## The glide symmetry behind the hourglass

**Where it enters.** Let the glide $G$ reflect $z$ and translate by $a/2$ along $x$. On a line $0\le k\le\pi/a$ in a glide-invariant plane, a spin-1/2 electron has $G^2=-e^{-ika}$, so
$$g_\pm=\pm i\,e^{-ika/2}.$$
Time reversal $T$ conjugates eigenvalues. Kramers partners therefore carry $(+i,-i)$ at $k=0$, but $(+1,+1)$ or $(-1,-1)$ at $k=\pi/a$. In an isolated set of four bands with distinct pair energies at both ends, the lower two states hold one label of each kind at $k=0$ and two equal labels at $\pi/a$. Levels two and three thus cross an odd number of times, counting transversal crossings. The crossings stay closed because $[H,G]=0$ forbids coupling between $g_+$ and $g_-$. This is the assumption dropped below; $T$ is kept.

**A model.** Take a chain with two sites per period $a$, spaced by $a/2$. Let $\tau$ act on the sites and $\sigma$ on spin, let Bloch phases follow the site positions, and set $q=ka/2$. With $t,\beta,\lambda>0$,
$$H_0=\cos q\,(t\tau_x+\beta\tau_y\sigma_x)+\lambda\sin q\,P,\qquad P=\tau_x\sigma_z,$$
and $G=iPe^{-iq}$. Since $P$ commutes with $H_0$, the energies are
$$E=p\lambda\sin q\pm w\cos q,\qquad w=\sqrt{t^2+\beta^2},\quad p=\pm1.$$
The middle levels cross at $E=0$, where $\tan q_c=w/\lambda$.

For the Dirac form, place this chain at $z=c/4$, on the mirror plane of $G$, and its uncoupled inversion image at $z=-c/4$. At $k_z=\pi/c$ the glide returns the second chain displaced by $c$, which adds a factor $-1$. States related by inversion times $T$ then share one glide eigenvalue. Every level above is doubled, and the crossing is fourfold.

**First correction.** Let the two bonds of the first chain alternate, with spin-independent hoppings $t(1\pm\delta)/2$, and let the second chain remain its inversion image. In the first chain this adds
$$V=-\delta\,t\sin q\,\tau_y,$$
which preserves $T$ but anticommutes with $P$, and so breaks the glide. Define $\tan\theta=\beta/t$ and $\tau_x|\pm\rangle=\pm|\pm\rangle$. The crossing states are
$$u=-i\sin\tfrac\theta2\,|{+}{\uparrow}\rangle+\cos\tfrac\theta2\,|{-}{\downarrow}\rangle\quad(p=+1),$$
$$v=\cos\tfrac\theta2\,|{+}{\downarrow}\rangle-i\sin\tfrac\theta2\,|{-}{\uparrow}\rangle\quad(p=-1).$$
They give $\langle u|\tau_y|v\rangle=-i\cos\theta$, while the diagonal elements of $V$ vanish. Degenerate perturbation theory splits the levels by $2|\langle u|V|v\rangle|$. With $\cos\theta=t/w$ and $\sin q_c=w/\sqrt{w^2+\lambda^2}$,
$$\boxed{E_g=\frac{2|\delta|\,t^2}{\sqrt{t^2+\beta^2+\lambda^2}}}$$
to first order in $\delta$. Inversion and $T$ survive, so the second chain has the same gap. For small nonzero $\delta$ the connected set separates into a lower and an upper part.

**Size in a model oxide.** Assume $t=$ 0.5 eV, $\beta=$ 0.2 eV, $\lambda=$ 0.15 eV and $\delta=$ 0.02. The crossing lies at $k_c=$ 0.827 $\pi/a$, and the formula gives $E_g=$ 17.9 meV. Diagonalising $H_0+V$ at $k_c$ gives 17.9 meV. The gap is 6.0 percent of the separation $2\lambda$ between the glide-symmetric pairs at $k=\pi/a$. In this model, that is the cost of a bond alternation that breaks the glide.

The plot below shows the four levels of the first chain at $\delta=0$ for $t=$ 0.5 eV, $\beta=$ 0.2 eV and $\lambda=$ 0.15 eV, together with the two middle levels at $\delta=$ 0.2, ten times the value assumed above, to make the gap visible. With the glide intact, the pairs at the two ends are joined by a $g_+$ and a $g_-$ level that cross at $E=0$. With alternating bonds the two middle levels stay apart along the whole line.

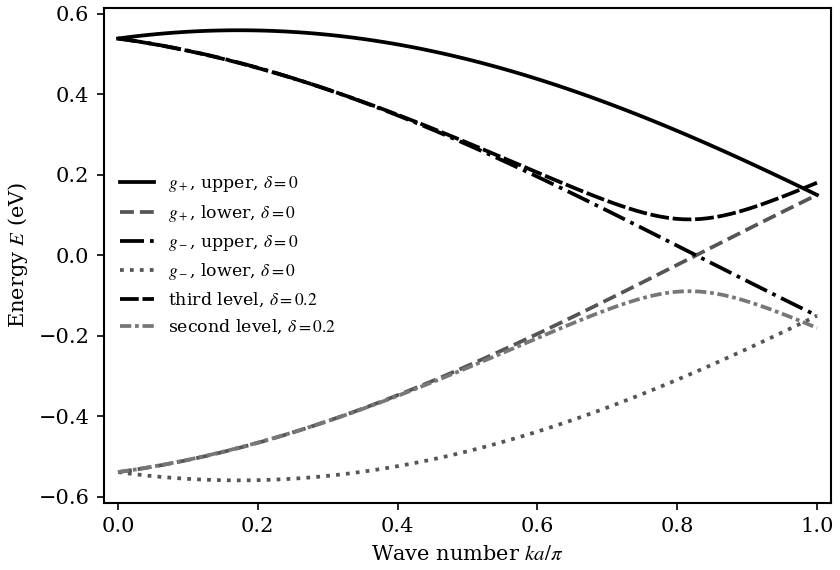

